Dear colleague,

Boron enters a polysilicon film along a grain boundary and leaks sideways into the grains. With the mouth of the boundary held at constant concentration and the leak treated as quasi-steady, the concentration in the boundary at depth y and time t is

cb(y,t) = c₀ exp(−y/L),  L = (s δ Db/2)^(1/2) (πt/D)^(1/4).

Below are two derivations, one from a flux balance and one from counting the paths of single atoms, followed by the premises of each.

CONVENTIONS

The boundary is a flat slab of width δ, normal to the film surface. Depth y runs into the film from the surface at y = 0, and x is the distance into a grain from the nearer face of the slab. The symbols cb and Db each stand for one quantity: the concentration (atoms per volume) and the diffusivity inside the slab. In the grain the concentration is c(x,y,t) and the diffusivity is D. The segregation factor is the ratio s = cb/c at the face x = 0, so s > 1 means that boron prefers the boundary. The source holds cb = c₀ at y = 0 from t = 0 on, and the film starts without boron.

Quasi-steady leakage means this: at time t, the leak at depth y is the one that would flow if the face had been held at its present concentration cb/s since t = 0.

FIRST DERIVATION: FLUX BALANCE

Step 1, the profile in the grain. At fixed depth, with diffusion in the grain along x alone, we solve

∂c/∂t = D ∂²c/∂x²,  c = cb/s at x = 0,  c = 0 at t = 0.

Put c = (cb/s) f(u) with u = x/(2√(Dt)). Then ∂c/∂t = −(cb/s) u f′/(2t) and D ∂²c/∂x² = (cb/s) f″/(4t), so

f″ + 2u f′ = 0,  f(0) = 1,  f(∞) = 0.

One integration gives f′ proportional to exp(−u²). The second, with the two end values, gives f = erfc(u), whose slope at the face is f′(0) = −2/√π.

Step 2, the leak. The flux through one face into the grain is

J = −D ∂c/∂x at x = 0 = (cb/s) √(D/(πt)).

Step 3, the balance. Take a slice of the slab between y and y + dy, of unit length along the surface. The current down the slab is −δ Db ∂cb/∂y. The slice loses 2J dy through its two faces. If the change of its own content is dropped, the difference between the current entering and the current leaving equals this loss:

δ Db ∂²cb/∂y² = 2J = (2cb/s) √(D/(πt)).

This has the form ∂²cb/∂y² = cb/L² with

L² = (s δ Db/2) √(πt/D).

Step 4, the solution. At fixed t the general solution is A exp(−y/L) + B exp(y/L). In a deep film cb stays bounded, so B = 0, and the source sets A = c₀. Taking the square root of L² gives the stated law.

SECOND DERIVATION: COUNTING PATHS

Here no diffusion equation is solved. Atoms make independent, symmetric jumps, and we count the paths that bring them to a given place.

Step 1, a rule for reversing paths. Hold a fixed number N₀ of atoms at site 0 of a row of sites. Any atom now at site n left site 0 for the last time some m steps ago. Its path since then runs from 0 to n without touching 0 again. Read backwards, it is a path from n that reaches 0 for the first time at step m. Symmetric jumps give both directions the same weight. The occupation of site n, divided by N₀, is therefore the total weight of all first arrivals at 0 from n.

Step 2, the loss rate from the boundary. Apply the rule to the grain, along x, with the face held at c = cb/s. No atoms are lost inside the grain, so c(x,t)/(cb/s) is the probability that a walk started at x has reached the face by time t. Let X be the displacement of a free walk in time t, which in the limit of small jumps is Gaussian with mean zero and variance 2Dt. Once a walk has reached the face, it is equally likely to end on either side of it. Hence the arrival probability is twice the probability that X exceeds x. Integrating over x gives the content of one grain per area of face:

M = (cb/s) ∫₀^∞ 2 P(X > x) dx = (cb/s) ⟨|X|⟩ = (2cb/s) √(Dt/π).

Its growth rate at fixed cb is dM/dt = (cb/s) √(D/(πt)). Two faces drain a slab that holds δ cb atoms per area, so the net loss rate per boundary atom is

k = (2/(sδ)) √(D/(πt)).

Atoms that come back from the grain are already subtracted in this net rate.

Step 3, the walk down the boundary. Let an atom in the slab jump up or down by h in each time step τ, with h²/(2τ) = Db. It survives a step with probability q = 1 − kτ, where k is held at its present value. A path of m steps then has the weight (q/2)^m.

A first arrival at 0 from site n must descend one level at a time, so it splits into n successive first descents by one level. Each has the same total weight r, and the rule of Step 1 gives

cb(nh)/c₀ = r^n.

Step 4, the weight r. The first jump of such a descent either goes down, which completes it, or goes up, which leaves two levels to descend:

r = (q/2)(1 + r²).

The two roots have product 1. Since r is a probability, the smaller root applies:

r = (1 − √(1 − q²))/q.

Step 5, small jumps. To leading order 1 − q² = 2kτ = k h²/Db, so r = 1 − h√(k/Db) + O(h²). With n = y/h and h → 0,

cb(y)/c₀ = exp(−y √(k/Db)).

The decay length is √(Db/k). Inserting k gives Db/k = (s δ Db/2) √(πt/D), which is the L² of the first derivation.

A MODEL FILM

Take a polysilicon film annealed for 1800 s. All the following parameters are assumed: D = 10⁻¹⁵ cm²/s, Db = 10⁻¹¹ cm²/s, δ = 0.5 nm, s = 2, a grain width of 300 nm and a film thickness of 3000 nm. The results belong to this model film.

The penetration length is L = 345 nm, while the lattice diffusion length √(Dt) is 13.4 nm. At a depth of 1000 nm the boundary concentration is 0.0550 of its value at the mouth.

For a depth profile under the quasi-steady law, add up the boron in the slab and in the two adjoining grains at one depth. Per unit depth and unit boundary length this gives

cb [δ + (4/s) √(Dt/π)].

The bracket does not depend on y, so the logarithm of the summed profile has slope −1/L. Within the quasi-steady law, the slope corresponds to the product

s δ Db = 2L² √(D/(πt)).

At given D and t, the slope of this law fixes the product of the three quantities and does not separate them. At fixed D, Db, δ and s, an anneal 16 times as long doubles L.

WHAT BOTH ROUTES ASSUME

Both take D, Db, δ and s as constants, the concentration as uniform across the slab, and the face as being in local equilibrium with the grain. Both also use the following four premises.

First, the film is deep. In the model film exp(−y/L) has fallen to 1.67 × 10⁻⁴ at the back.

Second, the boundary is isolated. The lateral profile has fallen to 2.7 × 10⁻¹⁵ of its face value at the middle of a grain.

Third, diffusion in the grain parallel to the boundary is left out. For a profile proportional to exp(−y/L), the omitted term is Dc/L². Acting at this rate for the time t, it would change c by the fraction Dt/L² = 0.0015.

Fourth, the leak follows the present concentration. This can be tested on the law itself. At fixed y, let η = y/L(t). The law says that at an earlier time t′ the boundary had the concentration c₀ exp(−ηp), with p = (t/t′)^(1/4). Each small rise of the face concentration starts its own flux, which decays as the inverse root of the time since that rise. Summing these fluxes and dividing by the quasi-steady J gives

η ∫₁^∞ exp(−η(p − 1)) p²/√(p⁴ − 1) dp.

The factor p²/√(p⁴ − 1) exceeds 1, and without it the expression equals 1. The quasi-steady leak is therefore too small for this history at every depth y > 0. At y = L the ratio is 1.34. The exponential law is thus the solution under the quasi-steady premise, and it does not solve the full time-dependent problem.

Compared with the quasi-steady leak at the same depth and time, the leak summed over the history of the law is nearly equal close to the mouth and grows steadily larger with depth. The plot shows their ratio against η = y/L; in this scaled depth the curve is the same for all values of D, Db, δ, s and t.

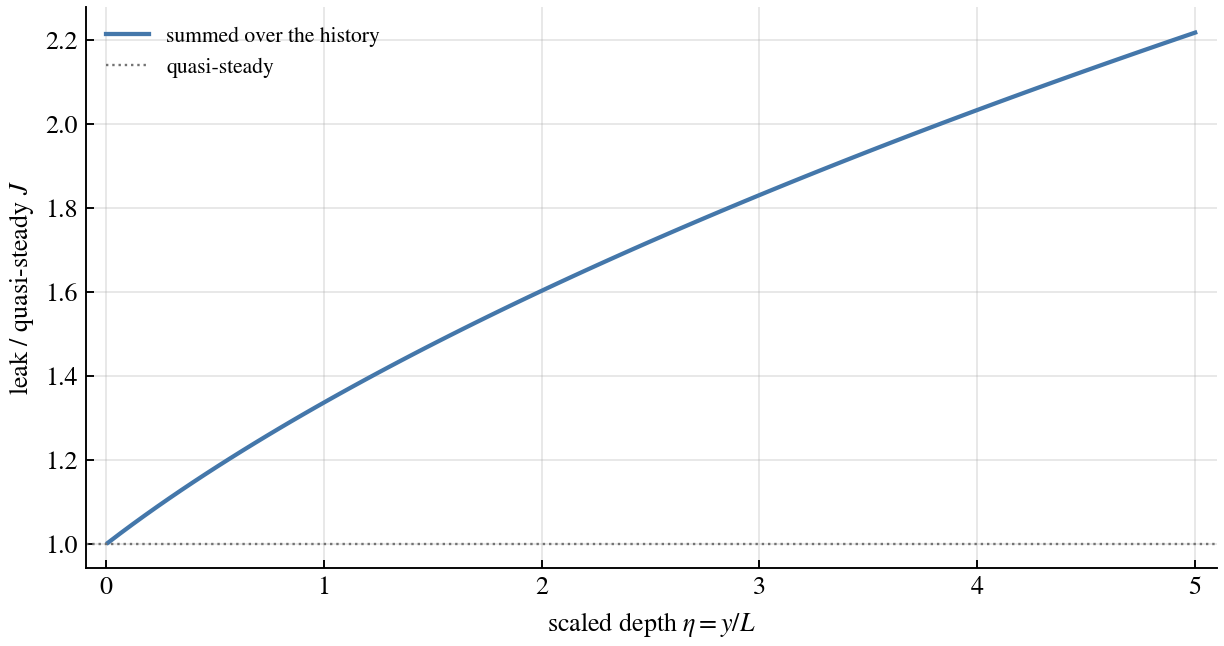

WHAT THE FLUX BALANCE ASSUMES

This route drops the change of the slab's own content. From the law, ∂cb/∂t = cb (y/L)/(4t). Compared with the leak k cb, the dropped term is the fraction (y/L)/(4kt). In the model film this is 0.017 at y = L. The route also takes flux proportional to gradient in both slab and grain, and it uses boundedness to discard the growing exponential.

WHAT THE PATH COUNT ASSUMES

This route needs independent, symmetric jumps, with steps small compared with L in the slab and with √(Dt) in the grain. It replaces the exchange with the grains by a loss at the net rate k, equal for all boundary atoms.

It also sums over paths of every duration with k held at its present value, although the anneal has lasted for the time t alone. The survival weight of a path of duration T is exp(−kT), so the mean duration of the paths that reach y is

−∂ ln(cb/c₀)/∂k = y/(2√(k Db)) = (y/L)/(2k).

Divided by t, this is (y/L)/(2kt), twice the fraction found for the flux balance. In the model film it is 0.033 at y = L. Dropping the slab's storage and admitting paths of every duration are thus controlled by the same quantity, kt = (2/(sδ)) √(Dt/π), which must be large compared with y/L.